## Consumed depth and parabolic constant under volume expansion

An etch cycle of the kind treated here has two steps. A reactant first converts the top of a solid into a product layer, and a removal step then takes that layer away. When product and solid differ in volume, three lengths must be distinguished: the thickness of the layer, the depth of solid consumed to make it, and the displacement of the outer surface. We derive the relations between them and the law by which each grows.

### Conventions and premises

The coordinate $z$ points from the gas into the solid. It is measured in the rest frame of the unconverted solid, with $z=0$ at the original surface. At time $t$ the reaction front lies at $z=h(t)$ and the outer surface at $z=-s(t)$. Thus $h$ is the consumed depth, $s$ is the rise of the surface, counted positive toward the gas, and the layer thickness is

$$x=h+s. \tag{1}$$

Exposure begins at $t=0$ on a bare surface, so all three lengths start from zero. A dot denotes a time derivative. The *parabolic constant* of a length $\ell(t)$ is the limit of $\ell^2/t$ at long times, with no factor 2 in the definition.

The premises are the following.

1. **Geometry.** The solid is semi-infinite and at rest. The front is sharp, and both it and the outer surface are planar and laterally unbounded. The product adheres to the solid and does not move sideways.
2. **Volumes.** Both phases are free of pores and have fixed compositions. The volume per metal atom is a constant $\Omega_s$ in the solid and a constant $\Omega_p$ in the product, each taken in the state that the phase has in the layered structure.
3. **Metal.** Metal atoms neither escape to the gas nor diffuse through either phase. They pass from solid to product at the front.
4. **Transport.** One neutral reactant dissolves in the product without changing its volume. It diffuses relative to the product by Fick's law with a constant coefficient $D$. Its number density just inside the outer surface is held at $C_0$, and it does not enter the unconverted solid.
5. **Reaction.** The reactant is consumed at the front at the rate $kc_i$ per unit area, where $c_i$ is its number density there and $k$ is a constant with the dimension of a velocity. Each converted metal atom takes $\nu$ reactant molecules. By-products leave without affecting rates or volumes.

The expansion ratio is defined per metal atom:

$$Z=\frac{\Omega_p}{\Omega_s}. \tag{2}$$

For a phase whose unit cell has volume $V$ and contains $n$ metal atoms, the volume to be entered in (2) is $V/n$.

### Consumed depth and surface rise

Consider a column of cross-section $S$ normal to the surface. By premise 1 its cross-section is the same in both phases, and no matter crosses its sides. The solid that has disappeared from the column contained $Sh/\Omega_s$ metal atoms, and the product in the column contains $Sx/\Omega_p$. By premise 3 these numbers are equal:

$$\frac{h}{\Omega_s}=\frac{x}{\Omega_p}. \tag{3}$$

Solving for $h$ with (2), and then for $s$ with (1), gives

$$\boxed{\;h=\frac{x}{Z},\qquad s=(Z-1)\,h=\left(1-\frac1Z\right)x.\;} \tag{4}$$

For $Z>1$ a fraction $1/Z$ of the layer lies below the original surface and the remaining fraction $1-1/Z$ lies above it. For $Z=1$ the outer surface stays in place, and for $Z<1$ it sinks. The ratio of lengths $x/h$ equals the first power of the volume ratio because the fixed cross-section directs the whole change of volume along the normal. No rate law entered (3), so (4) holds at every instant, whatever the kinetics.

The expansion also sets the product in motion. Let $v$ be its velocity along $z$. The metal density $1/\Omega_p$ in the layer is constant, so the continuity equation for the metal reduces to $\partial v/\partial z=0$: the layer translates rigidly. Seen from the front, metal atoms arrive from the solid with speed $\dot h$ and leave into the product with speed $\dot h-v$. Equality of the two fluxes requires

$$\frac{\dot h}{\Omega_s}=\frac{\dot h-v}{\Omega_p},\qquad\text{so that}\qquad v=-(Z-1)\,\dot h=-\dot s. \tag{5}$$

The product therefore moves with its outer surface. Relative to the product, the front advances at the speed $\dot h-v=Z\dot h=\dot x$.

### Transport through the moving layer

Let $C(z,t)$ be the number density of dissolved reactant. By premise 4 its flux in the frame of the solid is the sum of a diffusive part and a part carried by the product:

$$J=-D\frac{\partial C}{\partial z}+vC.$$

No reactant is consumed inside the layer, so $\partial C/\partial t=-\partial J/\partial z$. Since $v$ does not depend on $z$,

$$\frac{\partial C}{\partial t}+v\frac{\partial C}{\partial z}=D\frac{\partial^2C}{\partial z^2},\qquad -s<z<h. \tag{6}$$

The flux that reaches the moving front is $J-\dot h\,c_i$. None of it passes into the solid, so it equals the reaction rate $kc_i$. Inserting $J$ and using $\dot h-v=\dot x$ gives

$$-D\left.\frac{\partial C}{\partial z}\right|_{z=h}=(k+\dot x)\,c_i. \tag{7}$$

The front converts $\dot h/\Omega_s$ metal atoms per unit area and time, and each takes $\nu$ molecules. With (3),

$$kc_i=\frac{\nu\,\dot h}{\Omega_s}=N\dot x,\qquad N\equiv\frac{\nu}{\Omega_p}. \tag{8}$$

Here $N$ is the number of reactant molecules spent in making a unit volume of product.

The drift term in (6) is removed by measuring depth from the outer surface. Put $y=z+s(t)$ and $c(y,t)=C(z,t)$. The chain rule gives

$$\frac{\partial C}{\partial z}=\frac{\partial c}{\partial y},\qquad \frac{\partial C}{\partial t}=\frac{\partial c}{\partial t}+\dot s\,\frac{\partial c}{\partial y}.$$

By (5) the term in $\dot s$ cancels the term in $v$. The outer surface is now at $y=0$ and the front at $y=h+s=x$, and the problem reads

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial y^2},\qquad c(0,t)=C_0,\qquad -D\left.\frac{\partial c}{\partial y}\right|_{y=x}=(k+\dot x)\,c_i, \tag{9}$$

with $c_i=c(x,t)$ and with (8) as the equation of motion of the front. The reactant has to cross the full thickness $x$. We therefore solve for $x$ first and obtain $h$ and $s$ from (4).

### Growth law of the layer

Equations (8) and (9) can be integrated once without knowing the concentration profile. Define the first moment of the dissolved reactant,

$$M(t)=\int_0^{x(t)}y\,c(y,t)\,dy.$$

Differentiate by the Leibniz rule, replace $\partial c/\partial t$ by means of (9), and integrate by parts:

$$\dot M=x\,c_i\,\dot x+D\int_0^x y\,\frac{\partial^2c}{\partial y^2}\,dy=x\,c_i\,\dot x+xD\left.\frac{\partial c}{\partial y}\right|_{y=x}+D\,(C_0-c_i).$$

The front condition in (9) turns the second term into $-x(k+\dot x)c_i$. The two terms containing $x\,c_i\,\dot x$ cancel, which leaves $\dot M=-xkc_i+DC_0-Dc_i$. By (8) we may write $kc_i=N\dot x$ and $c_i=N\dot x/k$, so

$$\dot M=DC_0-Nx\dot x-\frac{DN}{k}\,\dot x.$$

Each term is now a time derivative. Integrating from $t=0$, where $x$ and $M$ vanish, and multiplying by $2/N$ gives

$$x^2+Ax+\frac{2M}{N}=Bt, \tag{10}$$

with the constants

$$A=\frac{2D}{k},\qquad B=\frac{2DC_0}{N}=\frac{2DC_0\,\Omega_p}{\nu}. \tag{11}$$

The term in $M$ represents reactant that has entered the layer but has not yet reacted, and it can be bounded. A number density is not negative, so (8) gives $\dot x\ge0$. The front condition in (9) then makes $\partial c/\partial y$ negative at the front whenever $c_i>0$. A positive maximum of $c$ cannot lie there, because $c$ would be larger just inside the layer. By the maximum principle for the diffusion equation the largest value is taken at the outer surface, so $0\le c\le C_0$. It follows that $0\le M\le C_0x^2/2$, or

$$0\le\frac{2M}{N}\le\varepsilon x^2,\qquad \varepsilon\equiv\frac{C_0}{N}=\frac{C_0\,\Omega_p}{\nu}. \tag{12}$$

The pure number $\varepsilon$ compares the reactant dissolved in a volume of product with the reactant spent in making that volume. In terms of it, $B=2\varepsilon D$.

Let $x_q(t)$ be the positive root of $x_q^2+Ax_q=Bt$. Equations (10) and (12) give

$$x^2+Ax\le Bt\le(1+\varepsilon)\,x^2+Ax.$$

The function $x^2+Ax$ increases with $x$ for $x\ge0$, so the left inequality implies $x\le x_q$. For the right inequality put $x'=\sqrt{1+\varepsilon}\;x$. Then $x'^2+Ax'\ge(1+\varepsilon)x^2+Ax\ge Bt$, which implies $x'\ge x_q$. Together,

$$\frac{x_q}{\sqrt{1+\varepsilon}}\le x\le x_q. \tag{13}$$

Since $(1+\varepsilon)^{-1/2}\ge1-\varepsilon/2$, the thickness falls short of $x_q$ by a fraction of at most $\varepsilon/2$, at any time and for any $k$. By (4) the same fractional bound applies to $h$ and $s$.

The *quasi-steady limit* is $\varepsilon\to0$ at fixed $A$ and $Bt$. In this limit the bounds (13) coincide, and the layer obeys the linear–parabolic law

$$x^2+Ax=Bt,\qquad x=\sqrt{Bt+\frac{A^2}{4}}-\frac A2. \tag{14}$$

Dividing by $t$ and letting $t\to\infty$ shows that $x^2/t\to B$, so $B$ is the parabolic constant of the layer thickness.

Differentiation of (14) gives $(2x+A)\dot x=B$. With (8) and (11) this becomes

$$N\dot x=\frac{C_0}{1/k+x/D},\qquad c_i=\frac{C_0}{1+kx/D}. \tag{15}$$

The rate of consumption is the surface concentration divided by the sum of a reaction resistance $1/k$ and a diffusion resistance $x/D$. The two are equal at $x=D/k=A/2$. For $x\gg A/2$ the diffusion resistance dominates and $c_i\ll C_0$; this condition defines diffusion-limited modification.

### Growth law of the consumed depth

Substitute $x=Zh$ in (14) to obtain $Z^2h^2+ZAh=Bt$. Division by $Z^2$ gives a law of the same form for the consumed depth:

$$\boxed{\;h^2+A_h\,h=B_h\,t,\qquad A_h=\frac AZ,\qquad B_h=\frac{B}{Z^2}.\;} \tag{16}$$

Its solution is $h=\sqrt{B_ht+A_h^2/4}-A_h/2$, so $h^2/t\to B_h$. The parabolic constant of the consumed depth is thus $B/Z^2$. In the same way (4) gives the parabolic constant of the surface displacement,

$$B_s=(Z-1)^2B_h=\left(1-\frac1Z\right)^2B. \tag{17}$$

The approach to the parabolic law can be bounded as well. Equation (16) shows that $h^2<B_ht$ for $t>0$, and dropping $A_h^2/4$ under the root lowers the solution. Hence

$$\sqrt{B_ht}-\frac{A}{2Z}<h<\sqrt{B_ht}. \tag{18}$$

The form $h=\sqrt{B_ht}$ overestimates the depth by less than the fixed length $A/2Z$, so its relative error tends to zero as the layer thickens.

Equation (16) compares two lengths in the same system. To compare systems that differ in expansion, we must allow for the factor $\Omega_p=Z\Omega_s$ contained in $B$. Hold $D$, $k$, $C_0$, $\nu$ and $\Omega_s$ fixed, and let $B_1$ be the parabolic constant for $Z=1$. Then (11) and (16) give

$$B_1=\frac{2DC_0\,\Omega_s}{\nu},\qquad B=ZB_1,\qquad B_h=\frac{B_1}{Z}. \tag{19}$$

In the diffusion-limited regime, expansion makes the layer thicker by a factor $\sqrt Z$ and the consumed depth smaller by a factor $\sqrt Z$ than they would be without it. The ratio of the two remains $Z$, as (4) requires.

The origin of the single power of $Z$ in $B_h=B_1/Z$ appears when (15) is written for $h$ with the help of (8):

$$\dot h=\frac{\Omega_sC_0/\nu}{1/k+Zh/D}. \tag{20}$$

Each molecule that reacts consumes the volume $\Omega_s/\nu$ of solid, regardless of the product's volume. Expansion enters through the diffusion path, which has length $Zh$. At $h=0$ that path vanishes, and the initial rate $B_h/A_h=kC_0\Omega_s/\nu$ is independent of $Z$.

### Fast reaction at finite solubility

The relation between the parabolic constants does not require small $\varepsilon$. To show this with an explicit solution, let $k\to\infty$ at fixed $\varepsilon$. For a finite front speed, (8) forces $c_i\to0$ while $kc_i=N\dot x$ stays finite. The conditions at the front become

$$c(x,t)=0,\qquad -D\left.\frac{\partial c}{\partial y}\right|_{y=x}=N\dot x. \tag{21}$$

Seek a solution $c=f(\eta)$ with $\eta=y/(2\sqrt{Dt})$ and with the front at a fixed value $\eta=\lambda$. The diffusion equation in (9) becomes $f''+2\eta f'=0$, so $f'$ is proportional to $e^{-\eta^2}$. The boundary values $f(0)=C_0$ and $f(\lambda)=0$ then give

$$c=C_0\left(1-\frac{\operatorname{erf}\eta}{\operatorname{erf}\lambda}\right),\qquad x=2\lambda\sqrt{Dt}, \tag{22}$$

where $\operatorname{erf}\eta=(2/\sqrt\pi)\int_0^\eta e^{-u^2}du$.

The diffusive flux at the front is $C_0\sqrt{D/\pi t}\;e^{-\lambda^2}/\operatorname{erf}\lambda$, and the consumption rate is $N\dot x=N\lambda\sqrt{D/t}$. Both vary as $t^{-1/2}$, so (21) is satisfied at all times if

$$\varepsilon=\sqrt\pi\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda=2\lambda^2\int_0^1e^{\lambda^2(1-w^2)}\,dw. \tag{23}$$

The second form follows from the substitution $u=\lambda w$. It increases monotonically from zero to infinity with $\lambda$, so each $\varepsilon>0$ determines one positive root. With (4),

$$x^2=B^{*}t,\qquad h^2=\frac{B^{*}}{Z^2}\,t,\qquad B^{*}=4\lambda^2D. \tag{24}$$

For small $\varepsilon$, expansion of the integrand in (23) gives $\varepsilon=2\lambda^2\,[1+\tfrac23\lambda^2+O(\lambda^4)]$. Inverting this series gives $2\lambda^2=\varepsilon\,[1-\varepsilon/3+O(\varepsilon^2)]$, and since $B=2\varepsilon D$,

$$B^{*}=B\left[1-\frac{\varepsilon}{3}+O(\varepsilon^2)\right]. \tag{25}$$

Storage of reactant in the layer lowers both parabolic constants by the same factor and leaves their ratio equal to $Z^2$.

The ranges of validity can now be separated. The relations (4) rest on premises 1–3, and so does the ratio $Z^2$ of the parabolic constants whenever these exist. The integral (10) and the bounds (13) use premises 4 and 5 in addition. The laws (14) and (16), with the constants (11), also use the quasi-steady limit.

### Etch per cycle

Add one premise for the removal step.

6. **Removal.** The step takes away all of the product and none of the unconverted solid, and it restores a bare planar surface.

During a modification step of duration $t_m$ the surface rises by $(Z-1)h$. During removal it falls by the layer thickness $Zh$. The net recession, which is the etch per cycle, is therefore

$$Zh-(Z-1)h=h(t_m). \tag{26}$$

Every cycle starts from the same state, so $n$ cycles etch the depth $n\,h(t_m)$. Equating the etch per cycle with the thickness removed would overstate it by the factor $Z$ when $Z>1$. The two surface displacements of one cycle also determine the expansion ratio without reference to the kinetics, since (4) gives $Z=x/(x-s)$.

By (16), the exposure needed for a prescribed etch per cycle $h$ is

$$t_m=\frac{Z^2h^2+ZAh}{B}. \tag{27}$$

In the diffusion-limited regime this is $Z^2$ times the exposure needed to grow a layer of thickness equal to $h$. The sensitivity to the exposure follows from $\dot x=B/(2x+A)$ and $Bt=x(x+A)$, because $h$ and $x$ have the same logarithmic derivative:

$$\frac{d\ln h}{d\ln t_m}=\frac{x+A}{2x+A}. \tag{28}$$

This exponent decreases from 1 for a thin layer toward $1/2$ for a thick one. Under the stated premises the etch per cycle thus grows ever more slowly with exposure but does not saturate.

### Numerical illustration: TiN converted to TiO₂

Take a model of titanium nitride oxidised by dissolved molecular oxygen according to

$$\mathrm{TiN}+\mathrm{O_2}\rightarrow\mathrm{TiO_2}+\tfrac12\,\mathrm{N_2},$$

so that $\nu=1$, with the nitrogen leaving as premise 5 prescribes.

The product is assumed to have the volume of bulk rutile. The compiled lattice constants of rutile at 295 K are $a_p$ = 4.59308 Å and $c_p$ = 2.95889 Å (Burdett 1987). The tetragonal cell contains two Ti atoms, so $\Omega_p=a_p^2c_p/2$ = 31.21 Å³.

The nitride is modelled as a rock-salt crystal with an assumed lattice constant $a_s$ = 4.25 Å. Its cubic cell contains four Ti atoms, so $\Omega_s=a_s^3/4$ = 19.19 Å³. The transport and reaction parameters are also assumed: $D$ = 100 nm²/s, $k$ = 1000 nm/s and $C_0$ = 1.0 × 10¹⁹ cm⁻³. The results that follow rest on these assumed values and are those of the model.

Equation (2) gives $Z$ = 1.63 and $Z^2$ = 2.64. By (4), 61.5 % of the oxide lies below the original surface and 38.5 % above it. The storage parameter is $\varepsilon$ = 3.12 × 10⁻⁴, so by (13) the quasi-steady lengths are in error by a fraction of at most 1.6 × 10⁻⁴. Equation (11) gives $A$ = 0.200 nm, and (16) gives $A_h$ = 0.123 nm.

For an exposure $t_m$ = 60 s, equations (11), (14), (16) and (17), together with (4), give the following values.

| Quantity | Parabolic constant (nm²/s) | Value at $t_m$ (nm) |
|---|---|---|
| Oxide thickness $x$ | $B$ = 0.0624 | 1.84 |
| Consumed nitride depth $h$ | $B_h$ = 0.0236 | 1.13 |
| Surface rise $s$ | $B_s$ = 0.00926 | 0.708 |

At the end of the exposure the diffusion resistance is $kx/D$ = 18.4 times the reaction resistance, so the modification is diffusion-limited. The oxygen density at the front has fallen to 5.2 % of $C_0$, and the exponent (28) is 0.526. The purely parabolic estimate $\sqrt{B_ht_m}$ = 1.19 nm exceeds $h$ by 0.0599 nm, within the bound $A/2Z$ = 0.0615 nm set by (18).

How long must the exposure be for the parabolic law to take over? The plot shows $x$, $h$ and $s$ against $t_m$ for the same $D$, $k$, $C_0$ and $Z$: the depth $h$ starts along the linear limit $B_ht_m/A_h$ and approaches $\sqrt{B_ht_m}$ from below only well beyond $t_m$ = 0.48 s, where $x=A/2$ and the two resistances are equal. On the logarithmic axes the three lengths keep constant separations through the crossover, because (4) fixes their ratios whatever the kinetics.

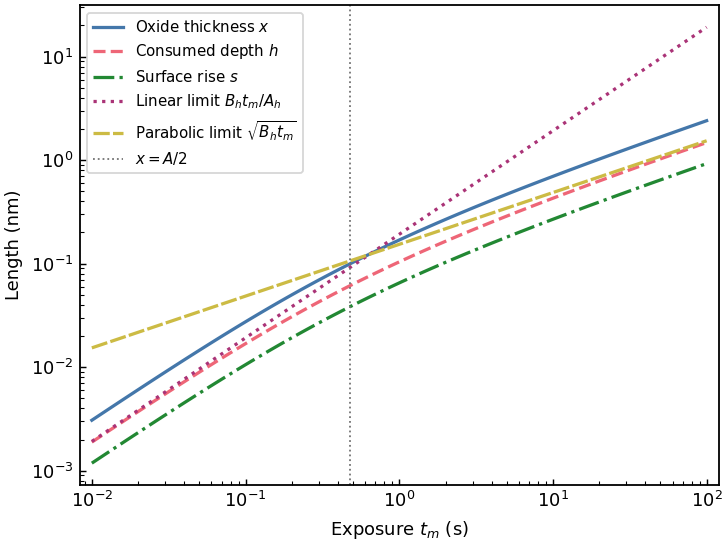

A product with the same $D$, $k$ and $C_0$ but with no expansion would have $B_1$ = 0.0384 nm²/s, and the same exposure would consume the larger depth of 1.42 nm. With the expansion included, each cycle raises the surface by 0.708 nm, strips 1.84 nm of oxide, and etches the model nitride by 1.13 nm.